\section*{What is the first voltage step from an nMOS clock driver into a wide copper line?}

\textbf{Question.} An nMOS pull-down drives the near end of a wide copper clock line on a chip. The line is charged to $V_0$ and carries no current when the transistor is switched on with gate overdrive $V_o$. I treat the line as lossless with characteristic impedance $Z_0$ and the transistor as a square-law device. What voltage does the near end take before any reflection returns? And is that first wave enough to switch a receiver at the far end?

\section*{Answer}

With $k$ the transistor gain and $a=kZ_0$, the near end steps from $V_0$ to
\begin{equation}
V_1=\begin{cases}
V_0-\dfrac{aV_o^2}{2}, & V_0-\dfrac{aV_o^2}{2}>V_o \quad\text{(saturation)},\\[2ex]
\dfrac{1+aV_o-\sqrt{(1+aV_o)^2-2aV_0}}{a}, & \text{otherwise (triode)}.
\end{cases}
\label{eq:result}
\end{equation}
The problems below derive this and then answer the question about the receiver.

\textbf{Premises.} The source is grounded and the drain is tied to the near end, $x=0$. The pull-up is off. The gate voltage steps at $t=0$ and then stays fixed, and the drain has no capacitance. The far end, $x=\ell$, is open. For drain voltage $V\ge 0$ the drain current, counted positive from drain to source, is
\begin{equation}
I_D(V)=\begin{cases}
k\left(V_oV-\tfrac12V^2\right), & 0\le V\le V_o,\\
\tfrac12kV_o^2, & V\ge V_o,
\end{cases}
\label{eq:mos}
\end{equation}
where $V_o>0$ is the gate-source voltage minus the threshold voltage. Since $k$ has the unit A/V$^2$, $a$ has the unit 1/V.

\subsection*{Problem 1: What does the transistor see?}

The line has inductance $L$ and capacitance $C$ per unit length. Find the relation between $V$ and $I_D$ at the near end before the reflection returns.

\textbf{Solution.} Let $i$ be the line current, positive towards increasing $x$. The line equations are
\begin{equation}
\frac{\partial v}{\partial x}=-L\frac{\partial i}{\partial t},\qquad
\frac{\partial i}{\partial x}=-C\frac{\partial v}{\partial t}.
\end{equation}
With $u=1/\sqrt{LC}$ and $Z_0=\sqrt{L/C}$, their solution is a pair of travelling waves on top of the initial voltage:
\begin{equation}
v=V_0+f(t-x/u)+g(t+x/u),\qquad Z_0\,i=f(t-x/u)-g(t+x/u).
\label{eq:waves}
\end{equation}
At $t=0$ the line has $v=V_0$ and $i=0$, so both $f+g$ and $f-g$ vanish along it. Hence $f(s)=0$ for $-\ell/u<s<0$, and $g(s)=0$ for $0<s<\ell/u$.

The open end requires $i(\ell,t)=0$, which gives
\begin{equation}
g(s)=f(s-2\ell/u),\qquad s>\ell/u.
\label{eq:open}
\end{equation}
For $\ell/u<s<2\ell/u$ the argument on the right lies between $-\ell/u$ and $0$, where $f$ vanishes. So $g(t)=0$ at the near end for $0<t<2\ell/u$. In this interval $V=V_0+f(t)$ and $i(0,t)=f(t)/Z_0$. The drain current leaves the line, so $I_D=-i(0,t)$ and
\begin{equation}
I_D=\frac{V_0-V}{Z_0},\qquad 0<t<2\ell/u.
\label{eq:load}
\end{equation}
The line acts as a source of voltage $V_0$ behind a resistance $Z_0$.

\subsection*{Problem 2: Which regime does the transistor choose?}

Show that the near-end voltage is unique, find when the transistor is saturated, and give the voltage in that case.

\textbf{Solution.} Combining the load line (\ref{eq:load}) with the transistor law, the voltage is a zero of
\begin{equation}
F(V)=V_0-V-Z_0I_D(V).
\end{equation}
Because $I_D$ never decreases with $V$, $F$ decreases strictly. Also $F(0)=V_0>0$ and $F(V_0)=-Z_0I_D(V_0)<0$. There is therefore one zero, $V_1$, and it lies between $0$ and $V_0$. Neither equation contains time, so $V_1$ stays constant until $t=2\ell/u$.

The zero lies above $V_o$ exactly when $F(V_o)>0$, that is, when
\begin{equation}
V_0-\tfrac12aV_o^2>V_o .
\label{eq:cond}
\end{equation}
Then the saturated current $\tfrac12kV_o^2$ applies, and
\begin{equation}
V_1=V_0-\tfrac12aV_o^2 .
\label{eq:sat}
\end{equation}
So the saturated formula tests itself: compute it, and keep it if it exceeds $V_o$. For $V_0>V_o$ the boundary between the regimes is at
\begin{equation}
a_b=\frac{2(V_0-V_o)}{V_o^2}.
\label{eq:boundary}
\end{equation}

Raising $a$ at fixed $V_0$ and $V_o$ lowers $F$ at every $V>0$, and its zero moves down. A larger gain therefore gives a lower $V_1$ in both regimes.

\subsection*{Problem 3: What is the step in triode?}

Find $V_1$ when (\ref{eq:cond}) fails, and justify the choice of root.

\textbf{Solution.} Now $V_1\le V_o$, and the triode current turns $F(V_1)=0$ into
\begin{equation}
\tfrac12aV_1^2-(1+aV_o)V_1+V_0=0 .
\end{equation}
Its roots are
\begin{equation}
V_\pm=V_o+\frac{1\pm\sqrt D}{a},\qquad
D=(1+aV_o)^2-2aV_0=1+2a\left(V_o+\tfrac12aV_o^2-V_0\right).
\end{equation}
Failure of (\ref{eq:cond}) means that the last bracket is not negative, so $D\ge1$. The root $V_+$ exceeds $V_o$ and lies outside the triode range. The root $V_-$ does not exceed $V_o$, and it is the solution:
\begin{equation}
V_1=\frac{1+aV_o-\sqrt D}{a}=\frac{2V_0}{1+aV_o+\sqrt D}.
\label{eq:triode}
\end{equation}
The second form follows on multiplying above and below by $1+aV_o+\sqrt D$, and it shows that $V_1>0$. Together, (\ref{eq:sat}) and (\ref{eq:triode}) are the result (\ref{eq:result}).

Two checks follow. At the boundary $D=1$, and both formulas give $V_1=V_o$. For $V_0\to0$, $\sqrt D\to1+aV_o$ and
\begin{equation}
\frac{V_1}{V_0}\to\frac{1}{1+kV_oZ_0},
\end{equation}
which is the voltage divider formed by $Z_0$ and the resistance $1/(kV_o)$.

\subsection*{Problem 4: Does the energy balance?}

Show that the energy released by the line while the first wave travels out equals the energy taken up by the transistor.

\textbf{Solution.} Let $I_1=(V_0-V_1)/Z_0$. Ahead of the front the energy per unit length is $\tfrac12CV_0^2$. Behind it the energy per unit length is $\tfrac12CV_1^2+\tfrac12LI_1^2$. The front moves at speed $u$, and $uC=1/Z_0$ while $uL=Z_0$. The line therefore releases the power
\begin{equation}
P=\frac{V_0^2-V_1^2-(V_0-V_1)^2}{2Z_0}=\frac{V_1(V_0-V_1)}{Z_0}=V_1I_1 ,
\end{equation}
which is the power entering the drain.

\subsection*{Problem 5: What arrives at the far end?}

Find the far-end voltage after the first arrival. For $V_0\le2V_o$, find the value of $a$ that brings it to zero.

\textbf{Solution.} The launched wave is $f=V_1-V_0$ for arguments between $0$ and $2\ell/u$. By (\ref{eq:open}) the reflected wave equals the incident one at the open end, so the step doubles there:
\begin{equation}
V_{\rm far}=V_0+2(V_1-V_0)=2V_1-V_0,\qquad \ell/u<t<3\ell/u .
\label{eq:far}
\end{equation}
It is zero when $V_1=V_0/2$. For $V_0\le2V_o$ this value is in the triode range, and $F(V_0/2)=0$ gives
\begin{equation}
\frac{V_0}{2}=a\left(\frac{V_oV_0}{2}-\frac{V_0^2}{8}\right)
\quad\Longrightarrow\quad
a_0=\frac{4}{4V_o-V_0}.
\label{eq:full}
\end{equation}

\subsection*{Problem 6: The clock driver}

A model clock line of length 5 mm is charged to $V_0=1.0$ V. Assume $Z_0=50\ \Omega$, a nonmagnetic insulator of relative permittivity 4 filling the space around the conductors, and an overdrive $V_o=0.7$ V. The receiver is assumed to draw no current and to switch when its input falls below $V_0/2$. Compare two drivers with assumed gains of 16 and 40 mA/V$^2$. Which one switches the receiver on the first arrival, and what gain is needed?

\textbf{Solution.} The lossless premise sets the series resistance of the copper to zero, so the line enters through $Z_0$, $\ell$ and $u$. The numbers are those of this model. The wave speed is the speed of light divided by the square root of the relative permittivity, which gives a one-way delay $\ell/u=33.4$ ps. The near-end voltage holds for twice this time, 66.7 ps.

\emph{Smaller driver.} Here $a=0.800$ V$^{-1}$. The saturated formula gives 0.804 V. This exceeds $V_o$, so it stands.

\emph{Larger driver.} Here $a=2$ V$^{-1}$. The saturated formula gives 0.510 V, which is below $V_o$, so the transistor is in triode. With $D=1.76$, equation (\ref{eq:triode}) gives $V_1=0.537$ V.

The far-end voltages follow from (\ref{eq:far}):

\begin{center}
\begin{tabular}{lcc}
\hline
 & Smaller driver & Larger driver\\
\hline
$k$ (mA/V$^2$) & 16 & 40\\
Regime & saturation & triode\\
$V_1$ (V) & 0.804 & 0.537\\
$I_1$ (mA) & 3.92 & 9.27\\
$V_1I_1$ (mW) & 3.15 & 4.97\\
$V_{\rm far}$ (V) & 0.608 & 0.0734\\
\hline
\end{tabular}
\end{center}

The smaller driver leaves the far end above $V_0/2$, so its first wave does not switch the receiver. The larger driver takes the far end below $V_0/2$, and the receiver switches after one line delay.

For the required gain, set $V_{\rm far}=V_0/2$ in (\ref{eq:far}), which gives $V_1=3V_0/4$. This is above $V_o$ here, so (\ref{eq:sat}) applies:
\begin{equation}
k_s=\frac{V_0}{2V_o^2Z_0}=20.4\ \text{mA/V}^2 .
\end{equation}
Since $V_1$ falls as $k$ rises, every gain above $k_s$ switches the receiver on the first arrival. By (\ref{eq:boundary}) the driver enters triode at $k=a_b/Z_0=24.5$ mA/V$^2$. By (\ref{eq:full}) the first wave discharges the far end completely at $k=a_0/Z_0=44.4$ mA/V$^2$.

The far-end voltage $V_{\rm far}$ after the first arrival is plotted against the gain $k$, with $V_0=1.0$ V, $V_o=0.7$ V and $Z_0=50\ \Omega$ held fixed. It falls linearly through the switching level $V_0/2$ while the transistor is still saturated. Beyond the boundary to triode the curve flattens gradually, and it crosses zero at the gain for complete discharge.

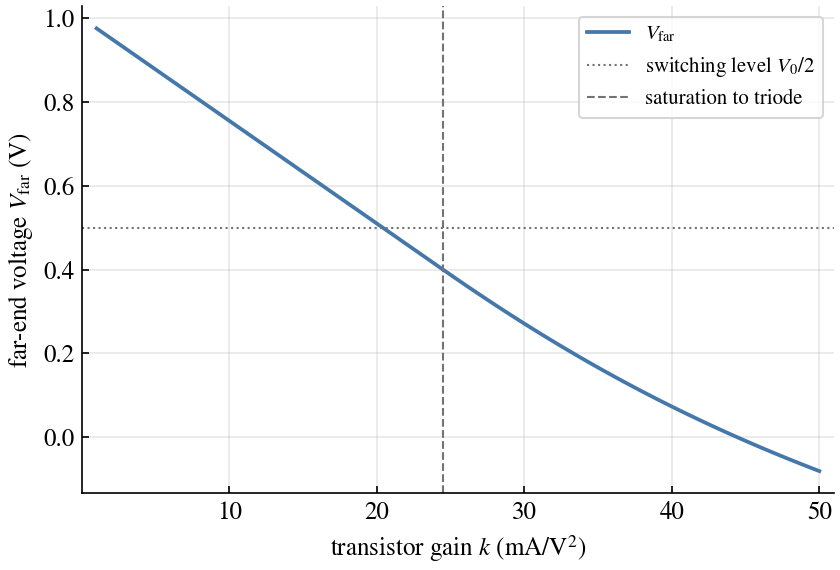

